# Choosing a second time to test step attachment

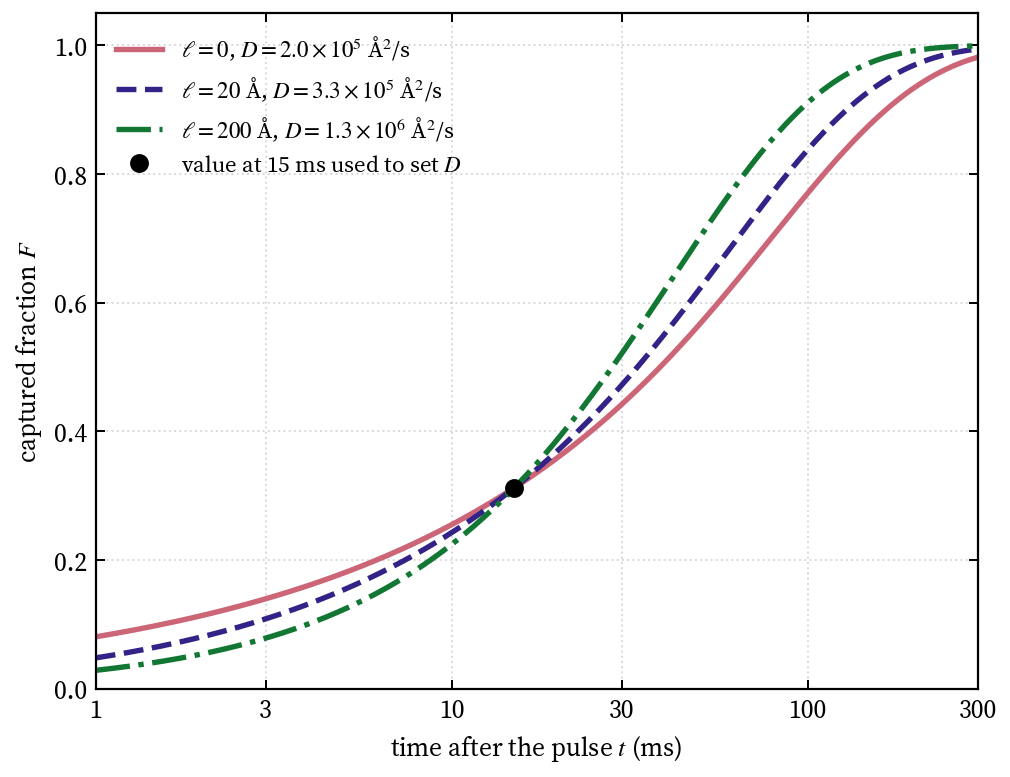

**Need.** Adatoms deposited in a short pulse diffuse across a 400 Å terrace and are captured at the steps on either side. Many repeated pulses have fixed the captured fraction at 15 ms, the black dot, to ±0.002. Two explanations remain: steps that capture every arriving atom, with slow diffusion (solid), or steps that hesitate, with faster diffusion (dashed). The hesitation is expressed by the attachment length $\ell=D/\kappa$, where $D$ is the diffusion constant and $\kappa$ the attachment rate constant, equal at both steps. There is time for one more short run, accurate to ±0.01. Should it be taken at 3, 30 or 100 ms?

**What a second time adds.** For a fixed terrace width and $\ell$, $F$ depends on time only through the product $Dt$. On this logarithmic axis, a new $D$ therefore slides a curve sideways without changing its shape. One point can always be matched by sliding; a second one tests the shape, and so $\ell$.

**Choice: 100 ms.** Compare the vertical gap between the solid and dashed curves at the three times. At 100 ms it is about 0.07, more than twice the gap at either alternative. Put the decision line midway between the two curves there, about 0.035 from each.

**Margin.** The uncertainty at the dot also slides the predictions. The solid curve is about twice as steep at 100 ms as at the dot, so ±0.002 grows to about ±0.004; the dashed curve's steepness grows less. Adding the new reading's error gives at most

$$0.004+0.01=0.014,$$

which leaves about 0.02 before the verdict could flip. A result above the line favours hesitant steps.

**Condition.** The curves come from a continuum diffusion model without desorption or encounters between adatoms. Check desorption separately up to 100 ms: if capture is inferred from the atoms missing from the terrace, evaporated atoms would raise the reading and imitate slow attachment.